The Joos–Zeh localisation rate in the long-wavelength limit

1. Setting, conventions and result

A small dielectric sphere of radius a and mass M floats in a chamber that holds a process gas and thermal radiation at temperature T. The state of its centre is a density matrix ρ(x, x′). The diagonal x = x′ is the probability density of position. An off-diagonal element measures how strongly the positions x and x′ can interfere. We show in two ways that scattering makes this element decay as exp(−Ft), and that for a small separation R = x − x′ the localisation rate is

F = ΛR²,   Λ = n⟨v q² σ_tr⟩/(3ħ²).   (1)

The coefficient Λ has the unit m⁻² s⁻¹. The gas atoms or photons are called the bath. Their number density is n, and one of them has momentum q, speed v and energy E. The brackets ⟨…⟩ average over their momentum distribution. A vector symbol in a scalar formula stands for the vector's length.

The number of modes per volume is dν = g d³q/(2πħ)³, where g counts spin or polarisation states. With N(E) the mean occupation of a mode, n⟨X⟩ = ∫N X dν for any quantity X.

An elastic collision turns q into q′ through the angle θ and gives the sphere the momentum Q = q − q′, so that Q² = 2q²(1 − cos θ). Writing dσ = (dσ/dΩ)dΩ for the cross section into the solid angle dΩ, we define the transport cross section σ_tr and obtain

σ_tr = ∫(1 − cos θ) dσ,   ∫Q² dσ = 2q²σ_tr.   (2)

Both derivations start from these premises:

• Sphere and bath are uncorrelated at t = 0.
• The bath is uniform and isotropic, and its particles do not collide with one another.
• Scattering is elastic. The differential cross section, averaged over polarisation, is a function of q and θ.
• The sphere is so heavy that its recoil does not alter a collision, and its own motion does not change ρ during the decay.

2. Route A: the overlap of scattered states

Step 1. One bath particle

Put the sphere and one bath particle in a periodic box of volume L³. Let U₀ be the evolution operator of the bath particle over a time t when the sphere sits at the origin. Moving the sphere to x translates this operator:

U_x = exp(−i q̂·x/ħ) U₀ exp(i q̂·x/ħ),

where q̂ is the momentum operator of the bath particle. Between momentum states this gives

⟨q′|U_x|q⟩ = exp(iQ·x/ħ) ⟨q′|U₀|q⟩.   (3)

The position of the sphere is thus recorded in the phase of each scattered wave.

Let the bath particle start in a mixture ρ₁ of momentum states with probabilities W(q). Tracing over its final state multiplies ρ(x, x′) by the overlap

η = Tr(U_x ρ₁ U_x′†) = Σ W(q) |⟨q′|U₀|q⟩|² exp(iQ·R/ħ),

where the sum runs over q and q′. Since U₀ is unitary, the same sum without the exponential equals 1. Subtraction gives

1 − η = Σ W(q) |⟨q′|U₀|q⟩|² [1 − exp(iQ·R/ħ)].   (4)

The unscattered term q′ = q drops out, because its bracket vanishes.

Step 2. Many bath particles

Take t long compared with one collision, and L large compared with vt. The incident flux is v/L³. By the definition of the cross section, the probability of scattering into dΩ is then (vt/L³)dσ, and (4) becomes

1 − η = (t/L³) ⟨v ∫[1 − exp(iQ·R/ħ)] dσ⟩.

The box holds nL³ particles. If they are independent, their overlaps multiply, and ρ acquires the factor η raised to the power nL³. As L grows at fixed n, this power tends to exp(−Ft) with

F = n⟨v ∫[1 − exp(iQ·R/ħ)] dσ⟩.   (5)

Step 3. Small separations

In an isotropic bath all directions of Q are equally likely. The average of exp(iQ·R/ħ) over these directions is (sin w)/w, with w = QR/ħ. Hence

F = n⟨v ∫[1 − (sin w)/w] dσ⟩.   (6)

Repeated integration of the inequality cos w ≤ 1 gives, for every w > 0,

w²/6 − w⁴/120 ≤ 1 − (sin w)/w ≤ w²/6.

Keeping the term w²/6 and using (2), we find F = ΛR² with

Λ = n⟨v ∫Q² dσ⟩/(6ħ²) = n⟨v q² σ_tr⟩/(3ħ²).   (7)

This is (1). The two inequalities also bound the error:

1 − R²/ℓ² ≤ F/(ΛR²) ≤ 1,   ℓ² = 20ħ² ⟨v ∫Q² dσ⟩/⟨v ∫Q⁴ dσ⟩.   (8)

The long-wavelength limit means R ≪ ℓ. It compares the wavelength of the bath particles with the separation R and places no condition on the radius a.

Step 4. A hard sphere in a gas

Let atoms of mass m have wavelengths short compared with a, and model them as rays that reflect specularly. A ray with impact parameter b is deflected through θ, where b = a cos(θ/2). Therefore

dσ/dΩ = (b/sin θ)|db/dθ| = a²/4,

σ_tr = πa²,   ∫Q⁴ dσ = (16/3)πa²q⁴.

For a Maxwell gas put q = q₀y with q₀ = √(2mk_BT), where k_B is Boltzmann's constant. The distribution of y is (4/√π) y² exp(−y²), whose moments are

⟨y⟩ = 2/√π,   ⟨y³⟩ = 4/√π,   ⟨y⁵⟩ = 12/√π.

Since v = q/m, we have ⟨v q²⟩ = 4q₀³/(m√π). Equations (7) and (8) give

Λ_gas = (8/(3ħ²)) n a² √(2πm) (k_BT)^(3/2),   (9)

ℓ_gas² = 5ħ²/(4mk_BT).   (10)

Step 5. A dielectric sphere in blackbody radiation

Photons have v = c and q = ħk, where k is the wavenumber. Let the relative permittivity ε be real and constant over the thermal spectrum, so that the sphere does not absorb. Let both ka and √ε ka be small. Rayleigh's law for unpolarised light then reads

dσ/dΩ = k⁴a⁶|K|² (1 + cos²θ)/2,   K = (ε − 1)/(ε + 2).

This pattern is symmetric between forward and backward directions, so the cos θ term in (2) integrates to zero:

σ_tr = (8π/3) k⁴a⁶|K|²,   ∫Q⁴ dσ = (28/5) q⁴σ_tr.

With two polarisations, dν = k²dk/π². Put y = k/k_T with k_T = k_BT/(ħc). Planck's occupation is N = 1/(exp(y) − 1), which is the sum of exp(−jy) over j = 1, 2, 3, … Integrating term by term from 0 to ∞ gives

∫yʳ N dy = r! ζ(r + 1),

where ζ is Riemann's zeta function. Treating the photons as independent particles, we insert all this in (7):

Λ_rad = (c/3)(8π/3) a⁶|K|² (k_T⁹/π²) ∫y⁸ N dy,

Λ_rad = 8! ζ(9) (8c/(9π)) a⁶ |(ε − 1)/(ε + 2)|² (k_BT/(ħc))⁹.   (11)

Of the nine powers of T, three come from the photon density, four from the cross section and two from q². The integrals with r = 8 and r = 10 in (8) give

ℓ_rad² = (5/63) [ζ(9)/ζ(11)]/k_T².   (12)

3. Route B: path integral, force noise and drag

This route uses no overlap of scattered waves. It ties Λ to the noise of the force on the sphere, ties that noise to friction, and computes the friction from a momentum balance.

Step 1. The influence functional

Represent the bath by harmonic oscillators in thermal equilibrium, coupled to the sphere through the energy −x·f. The force operator f is linear in the oscillator coordinates and has zero mean. The sphere's action S includes a potential that cancels the static pull of the displaced oscillators, so that a sphere at rest feels no mean force at any position.

The density matrix evolves by a sum over pairs of paths x(s) and x′(s), with the time s running from 0 to t. Each pair has the weight exp[i(S[x] − S[x′])/ħ] times the influence functional

I = Tr(U[x] ρ_B U[x′]†).

Here ρ_B is the thermal state of the bath. In the interaction picture, U[x] is the time-ordered exponential of (i/ħ)∫x(s)·f(s) ds.

For oscillators, the commutator of the forces at two times is an imaginary number rather than an operator. By the Baker–Campbell–Hausdorff formula, removing the time ordering and merging the two exponentials then costs a phase factor and nothing else:

I = exp(iΦ) ⟨exp(iA)⟩_B,   A = (1/ħ)∫R(s)·f(s) ds.

The phase Φ is real, R(s) = x(s) − x′(s), and ⟨…⟩_B is the average in ρ_B. A quantity linear in thermal oscillators has a Gaussian distribution, so ⟨exp(iA)⟩_B = exp(−⟨A²⟩_B/2).

By isotropy, different Cartesian components of f are uncorrelated, and each has the same symmetrised correlation function

C(s − s′) = ⟨f₁(s)f₁(s′) + f₁(s′)f₁(s)⟩_B/2,

where the index 1 marks one component. It follows that

|I| = exp[−(1/(2ħ²)) ∫∫R(s)·R(s′) C(s − s′) ds ds′].   (13)

For the heavy sphere the paths stay at their starting points, so R is constant. The double integral of C equals 2∫(t − s)C(s) ds, taken from 0 to t. Let C die out within a correlation time τ. For t ≫ τ the double integral grows as 2Dt, where D is the integral of C(s) from 0 to ∞. Thus |ρ| decays as exp(−ΛR²t) with

Λ = D/ħ².   (14)

Step 2. Noise from friction

The oscillators respond linearly to the sphere's motion. For a slowly varying velocity u, their response is a drag force −γu, which defines the friction coefficient γ. The momentum P = Mu obeys the Langevin equation

dP/dt = −(γ/M)P + f.

Its stationary solution is P(t) = ∫exp[−γ(t − s)/M] f(s) ds, taken over all earlier times s.

Let the relaxation time M/γ be long compared with both τ and ħ/(k_BT). On this time scale C acts as 2D times a delta function, and the mean square of one momentum component is 2D·M/(2γ) = DM/γ. Equipartition requires it to equal Mk_BT. Therefore

D = γk_BT,   Λ = γk_BT/ħ².   (15)

Step 3. Friction from a momentum balance

We fix γ by equating it to the drag coefficient of the gas or radiation. Work in the rest frame of the sphere. To first order in u, a particle with energy E and momentum q in this frame has energy E + u·q in the chamber frame. This follows from the Galilean transformation for atoms and from the Lorentz transformation for photons. The occupation of a mode is the same in both frames, so the sphere sees

N(E + u·q) = N(E) + (u·q) dN/dE

to that order. Averaged over the azimuth of scattering, a collision transfers the vector q(1 − cos θ). The mean force is therefore

∫N(E + u·q) v σ_tr q dν.

For photons, the rate of scattering from q to q′ contains N(q)[1 + N(q′)]. The product term N(q)N(q′) also occurs in the reverse process, which has the same cross section and the opposite Q. It cancels from the force, so the expression holds for photons too.

The term in N(E) vanishes by isotropy. In the next term, the directional average of the vector q(u·q) is q²u/3. The force is thus −γu with

γ = (1/3)∫(−dN/dE) v q² σ_tr dν,   (16)

and (15) gives

Λ = (1/(3ħ²)) ∫(−k_BT dN/dE) v q² σ_tr dν.   (17)

In a Maxwell gas N is proportional to exp(−E/(k_BT)), so −k_BT dN/dE = N. Equation (17) becomes Λ = n⟨v q² σ_tr⟩/(3ħ²), which is (1) again.

Step 4. The hard sphere from its surface pressure

For specular reflection, γ can also be found without a cross section. Let a surface element advance into the gas with normal speed u_n. An atom that approaches with normal velocity v_n arrives at a rate proportional to v_n + u_n and delivers the momentum 2(v_n + u_n)m. With φ the normalised one-dimensional Maxwell distribution, the pressure is

p = n ∫2(v_n + u_n)² m φ(v_n) dv_n,   taken over v_n > −u_n.

The integral of v_n φ over positive v_n is v̄/4, where v̄ = √(8k_BT/(πm)) is the mean speed. To first order in u_n, therefore,

p = nk_BT + nmv̄u_n.

At the angle α from the direction of motion, u_n = u cos α, and projecting the force on that direction brings a second factor cos α. The uniform pressure gives no net force, and cos²α integrates over the surface to 4πa²/3. Hence

γ = (4π/3) a² n m v̄.   (18)

Multiplying by k_BT/ħ² reproduces (9).

Step 5. Radiation

For Planck's occupation, −k_BT dN/dE = −dN/dy = N(1 + N). An integration by parts gives

∫y⁸ N(1 + N) dy = 8∫y⁷ N dy = 8! ζ(8).

With the Rayleigh cross section, (17) becomes

Λ_rad,B = 8! ζ(8) (8c/(9π)) a⁶|K|² k_T⁹.   (19)

The part of N(1 + N) that is linear in N gives (11). The part N² is stimulated scattering into modes that already hold photons. It raises the rate by the factor ζ(8)/ζ(9) = 1.0021.

4. What each route assumes

Beyond the shared premises, route A assumes that the bath particles are independent and that each starts in a mixture of momentum states. It takes the observation time to be long compared with one collision. Equations (5) to (8) use no thermal equilibrium, so they hold for any isotropic momentum distribution for which the averages exist. The quadratic law follows from an expansion whose relative error is at most R²/ℓ².

The independence premise leaves out stimulated scattering. For weak scattering, the golden rule multiplies the rate into a mode of occupation N by 1 + N. An elastic collision connects modes of equal N, so including this factor in (5) replaces N by N(1 + N). Route A then gives (19) as well. Equation (11) is thus the result for independently scattered photons, and (19) is the result with Bose statistics included.

Route B assumes a force that is Gaussian and a coupling that is linear in position. These two premises make the exponent in (13) quadratic in R from the start. The route therefore supplies no length ℓ, and its range for a bath of colliding particles has to be taken from (8).

Route B also assumes thermal equilibrium, which enters through equipartition and through N(E). It needs t ≫ τ, a relaxation time long compared with τ and ħ/(k_BT), and a speed low enough for the drag to be linear. Equation (15) contains no cross section, so under these premises a known friction coefficient and the temperature determine Λ.

In both routes, (9) adds the premises of a Maxwell gas and specular ray reflection. Equations (11) and (19) add those of Rayleigh scattering with a real, constant permittivity.

5. The premises in numbers

Take a model particle with an assumed radius of 100 nm, an assumed mass density of 2000 kg/m³ and an assumed permittivity ε = 2. It floats in argon process gas of atomic mass 39.95 amu at 2 Pa and 300 K. The gas is taken as ideal and specularly reflected, with n = p/(k_BT) = 4.83 × 10²⁰ m⁻³. Equations (9) to (12) give for this model

Λ_gas = 1.99 × 10³² m⁻² s⁻¹,   ℓ_gas = 7.11 pm,

Λ_rad = 2.44 × 10¹⁵ m⁻² s⁻¹,   ℓ_rad = 2.15 µm.

The gas has the larger coefficient, and its quadratic law has the shorter range.

The plot below compares the full rate (6) with the quadratic law Λ_gas R² as the separation R varies, for the sphere of radius 100 nm in argon at 2 Pa and 300 K. The two agree for R ≪ ℓ_gas. Beyond ℓ_gas the term (sin w)/w in (6) dies away, and F levels off at the collision rate πa²nv̄ = 6.05 × 10⁹ s⁻¹, while the quadratic law keeps rising.

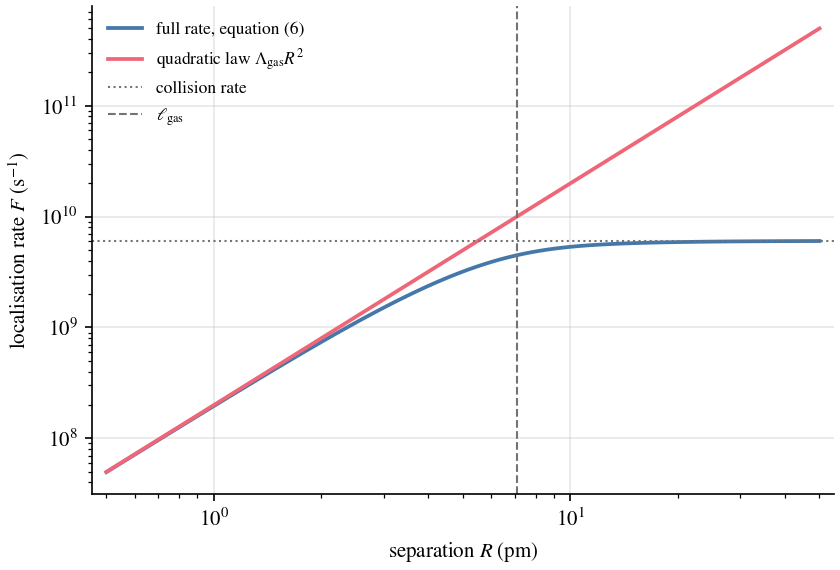

The ray premise asks for a large q₀a/ħ, which here is 2.22 × 10⁴. The Rayleigh premise asks for a small √ε ka. At the mean wavenumber of the integrand in (11), k = 9k_T ζ(10)/ζ(9), this quantity is 0.167. The mass ratio that governs recoil is m/M = 7.92 × 10⁻⁹.

At a separation R = 1 pm, the decay time in the gas is 1/(Λ_gas R²) = 5.02 ns. By (8), ΛR² exceeds F by at most 1.98 % of ΛR², and numerical integration of (6) gives 1.95 %. Atoms strike the sphere at the rate πa²nv̄, which amounts to 30 collisions in one decay time.

Take the transit time a/v̄ = 0.251 ns as the measure of both the collision time and τ. The decay time is more than ten times longer. The time scale on which a free wave packet of width R spreads, MR²/ħ = 79.4 ns, is in turn more than ten times the decay time. The momentum relaxation time from (18) is M/γ = 15.7 ms, far above both a/v̄ and ħ/(k_BT) = 25.5 fs. At this separation the model particle loses its coherence 3.12 × 10⁶ times faster than drag relaxes its momentum.